# How does lateral ink spreading in microcontact printing scale with ink density, time and diffusivity?

I'm printing an alkanethiol on gold at 40 °C with a heavily inked PDMS line. My picture is that mobile ink leaves the stamp edge with surface density $c_0$, diffuses over the monolayer that is already there, and is captured at density $G$ where it meets bare gold. I have been given the front position

$$x=2b\sqrt{Dt},\qquad \sqrt{\pi}\,b\,e^{b^2}\operatorname{erf}(b)=\frac{c_0}{G}.$$

What does this become when each parameter is small or large, where do the regimes change over, and what does it give for a concrete print?

---

## Answer

**In short:** the spread grows as $\sqrt{Dt}$ with a prefactor set by $S=c_0/G$ alone. For small $S$ the spread goes as $\sqrt S$; for large $S$ it grows as $\sqrt{\ln S}$. A crossover in time appears once capture at the front has a finite rate.

### The model and its dimensions

Let $x$ be the distance from a straight stamp edge and $s(t)$ the front, with $s(0)=0$. The stamp holds the mobile density at $c_0$, $D$ is constant, no ink evaporates or arrives through the vapour, and capture is instantaneous. Then, for $0<x<s$,

$$c_t=Dc_{xx},\quad c(0,t)=c_0,\quad c(s,t)=0,\quad G\dot s=-Dc_x(s,t).$$

Multiplying $c$, $c_0$ and $G$ by one common factor leaves these equations unchanged, so the densities can enter $s$ only as the ratio $S$. The one length that $D$ and $t$ form is $\sqrt{Dt}$. Hence $s=2b(S)\sqrt{Dt}$, and no time or diffusivity marks a crossover in this model.

The diffusion equation and the two density conditions are met by

$$c=c_0\left[1-\frac{\operatorname{erf}\!\big(x/2\sqrt{Dt}\big)}{\operatorname{erf}(b)}\right].$$

Its flux at the front is $c_0\sqrt{D/t}\;e^{-b^2}/(\sqrt\pi\operatorname{erf}b)$. Setting this equal to $G\dot s=Gb\sqrt{D/t}$ gives your equation,

$$S=F(b)\equiv\sqrt\pi\,b\,e^{b^2}\operatorname{erf}(b).$$

$F$ rises steadily from 0 to infinity, so each $S>0$ has one $b>0$.

The ink budget shows what separates the regimes. Integrating the flux at $x=0$ over time gives the ink delivered per unit length of edge:

$$\frac{2c_0}{\operatorname{erf}b}\sqrt{\frac{Dt}{\pi}}=Gs\,e^{b^2}.$$

Of this, $Gs$ is captured. The fraction still mobile is therefore $1-e^{-b^2}$, which tends to 0 for small $b$ and to 1 for large $b$.

### Small $c_0/G$: nearly all ink is captured

The function $h=\sqrt\pi e^{b^2}\operatorname{erf}b$ obeys $h'=2+2bh$ with $h(0)=0$. Solving for its power series term by term gives

$$F=bh=2b^2+\tfrac43b^4+\tfrac{8}{15}b^6+\dots,$$

with positive coefficients throughout. Inverting the first two terms gives $b^2=S/2-S^2/6+\dots$, and so

$$s=\sqrt{\frac{2Dc_0t}{G}}\left(1-\frac{c_0}{6G}+\dots\right).$$

The leading term is what a straight-line density profile gives: $G\dot s=Dc_0/s$. The correction is negative because some of the ink fills the covered strip instead of extending it.

### Large $c_0/G$: nearly all ink is still mobile

Now $\operatorname{erf}b\to1$. Call the solution of the simplified equation $b_L$:

$$\sqrt\pi\,b_Le^{b_L^2}=S\quad\Rightarrow\quad b_L^2=\tfrac12W\!\left(\frac{2S^2}{\pi}\right),$$

where $W$ is the Lambert function, $We^W=z$. With $\Lambda=\ln(S/\sqrt\pi)$ this behaves as $b_L^2=\Lambda-\tfrac12\ln\Lambda+\dots$, so the spread grows as the square root of a logarithm.

For the leading correction, take the logarithm of the full equation and subtract that of the simplified one. To first order in $b^2-b_L^2$,

$$(b^2-b_L^2)\left(1+\frac1{2b_L^2}\right)=-\ln\operatorname{erf}b\simeq\operatorname{erfc}b_L,$$

$$b^2\simeq b_L^2+\frac{2b_L^2}{1+2b_L^2}\operatorname{erfc}(b_L).$$

### Where the crossover in $c_0/G$ lies

The positive series gives $S>2b^2$, while $\operatorname{erf}b<1$ gives $S<\sqrt\pi be^{b^2}$. Together,

$$b_L<b<\sqrt{S/2}$$

for every $S>0$. The two leading laws therefore never intersect, and an intersection can't define the crossover. The local exponent can. Differentiating $\ln F$ gives

$$m=\frac{d\ln s}{d\ln S}=\frac{1}{1+2b^2+2b^2/S}.$$

It falls steadily from 1/2 to 0. To see this, put $g=2b^2/S$, which lies between 0 and 1. Then $b\,g'=g(1-2b^2-g)\ge-2b^2$, so $(2b^2+g)'\ge4b-2b>0$.

$S=c_0/G$ runs from 0.1 to 100 in the plot of the prefactor $b=s/(2\sqrt{Dt})$, which for instantaneous capture depends on no other parameter. The full $b$ stays between the two leading laws, leaving the small-$S$ law and approaching $b_L$ as $S$ grows. The vertical lines mark where the small-$S$ law is 1.1 times the full $b$, at $S=$ 0.679, and where the full $b$ is 1.1 times $b_L$, at $S=$ 2.76; between them neither law is that close.

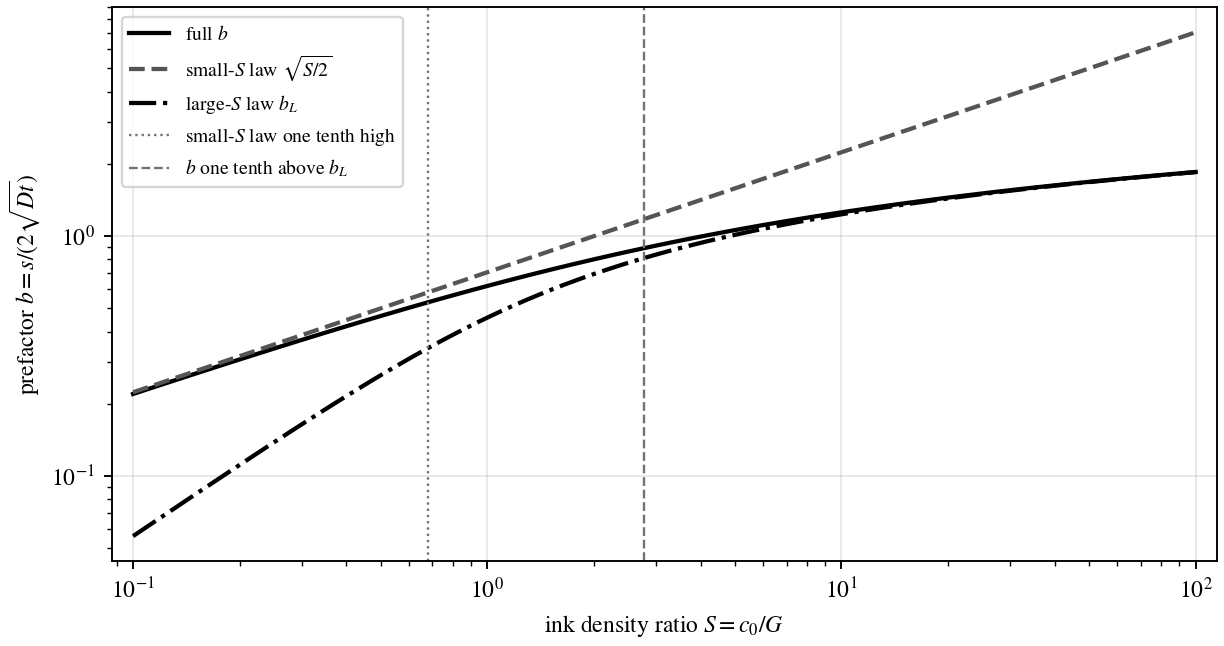

| $S=c_0/G$ | small-$S$ law $\sqrt{S/2}$ | full $b$ | large-$S$ law $b_L$ | exponent $m$ |
|---|---|---|---|---|
| 0.1 | 0.224 | 0.220 | 0.0562 | 0.484 |
| 1 | 0.707 | 0.620 | 0.458 | 0.394 |
| 10 | 2.24 | 1.26 | 1.23 | 0.223 |
| 100 | 7.07 | 1.85 | 1.85 | 0.126 |

Three markers follow:

- The small-$S$ law exceeds the full $b$ by less than one tenth for $S<$ 0.679. The ratio squared is $F/2b^2$, which rises with $b$.
- The full $b$ exceeds $b_L$ by less than one tenth for $S>$ 2.76. The ratio $b/b_L$ falls with $S$, because $m<1/(1+2b_L^2)$.
- The exponent has dropped to 1/4, half its small-$S$ value, at $S=$ 6.67.

### A crossover in time: finite capture rate

As $t\to0$ the law above has $\dot s\to\infty$. Let capture instead have a finite rate, with a capture velocity $k$:

$$G\dot s=k\,c(s,t),\qquad \big(G+c(s,t)\big)\dot s=-Dc_x(s,t).$$

The second equation conserves ink: newly covered area takes up the captured density $G$ and also the mobile density $c(s,t)$. There is now a length $D/k$ and a time $D/k^2$, so $s=(D/k)\,\Phi(k^2t/D,\,S)$.

**Early times.** The strip is so short that $c\simeq c_0$, and hence $\dot s=kS$. Conservation then sets the gradient, giving $c\simeq c_0[1-(1+S)kx/D]$. Putting this density at $x=s$ into the capture law and integrating gives

$$s=kSt\left[1-\frac{S(1+S)k^2t}{2D}+\dots\right].$$

**Late times.** Look for a solution that trails the instantaneous-capture front $s_0=2b\sqrt{Dt}$ by a constant $\ell$, with the density field unchanged. Near $s_0$ that field is $c\simeq G\dot s_0(s_0-x)/D$, so $c(s)=G\dot s_0\ell/D$. The capture law then requires $\ell=D/k$.

Conservation holds to the same order. Since $c=0$ along $s_0$, one has $c_t=-\dot s_0c_x=G\dot s_0^2/D$ there. The flux at $s$ is therefore $G\dot s_0+\ell G\dot s_0^2/D=(G+c(s))\dot s_0$. Thus

$$s\simeq2b\sqrt{Dt}-\frac Dk$$

to first order in $D/(ks_0)$, with a lag that doesn't depend on $S$.

The two leading laws intersect at

$$t_*=\frac{4b^2D}{k^2S^2},\qquad s_*=\frac{4b^2D}{kS}.$$

### Numbers for your print

I use a model ink, so these results belong to the model and not to a particular thiol on gold. The assumed parameters at 40 °C are $D=$ 1000 nm²/s, $G=$ 4.5 nm⁻², $c_0=$ 9 nm⁻² and $k=$ 100 nm/s. The contact lasts 30 s.

- **Prefactor:** $S=$ 2 gives $b=$ 0.801. This $S$ lies between the two one-tenth markers, so the full equation is the one to solve.
- **Spread per edge:** 277 nm with instantaneous capture. The leading small-$S$ law would give 346 nm, and the leading large-$S$ law 241 nm.
- **Capture lag:** $D/k=$ 10 nm, which leaves 267 nm per edge. A line widens by twice that, 535 nm.
- **Crossover in time:** $t_*=$ 0.0641 s and $s_*=$ 12.8 nm. This is less than 1/100 of the contact time.
- **Mobile share:** 47.3 percent of the delivered ink is still mobile, for instantaneous capture.
- **Ink sensitivity:** $m=$ 0.342, so a 1 percent rise in $c_0$ raises the instantaneous-capture spread by about 0.342 percent.

With these numbers, the regimes for each parameter are as follows. The rows for $c_0$ and $G$ assume instantaneous capture. The other rows use finite $k$ and hold the remaining parameters at the values above.

| parameter | small | large | crossover |
|---|---|---|---|
| $c_0$ | $s\propto c_0^{1/2}$ | $s\propto\sqrt{\ln c_0}$ | 30.0 nm⁻² ($m=1/4$) |
| $G$ | $s\propto\sqrt{\ln(1/G)}$ | $s\propto G^{-1/2}$ | 1.35 nm⁻² ($m=1/4$) |
| $t$ | $s=kSt$ | $s=2b\sqrt{Dt}$ | 0.0641 s |
| $D$ | $s=2b\sqrt{Dt}$ | $s=kSt$ | 4.68 × 10⁵ nm²/s |
| $k$ | $s=kSt$ | $s=2b\sqrt{Dt}$ | 4.62 nm/s |

**Neighbouring lines.** No mobile ink lies ahead of a front, so two facing fronts advance independently until they meet. Each crosses half the gap $g$, and with instantaneous capture the gap closes at

$$t_g=\frac{g^2}{16b^2D}.$$

For a gap of 1000 nm this is 97.5 s. Halving the gap divides the time by four.

**Temperature.** Suppose that $D\propto e^{-E/k_BT}$ while $c_0$ and $G$ stay fixed. With instantaneous capture, $d\ln s/dT=E/(2k_BT^2)$. An assumed $E=$ 0.5 eV gives 2.96 percent more spread per kelvin at 40 °C. For a finite step $\Delta T$,

$$\ln\frac{s(T+\Delta T)}{s(T)}=\frac{E\,\Delta T}{2k_BT^2}\left(1-\frac{\Delta T}{T}+\dots\right).$$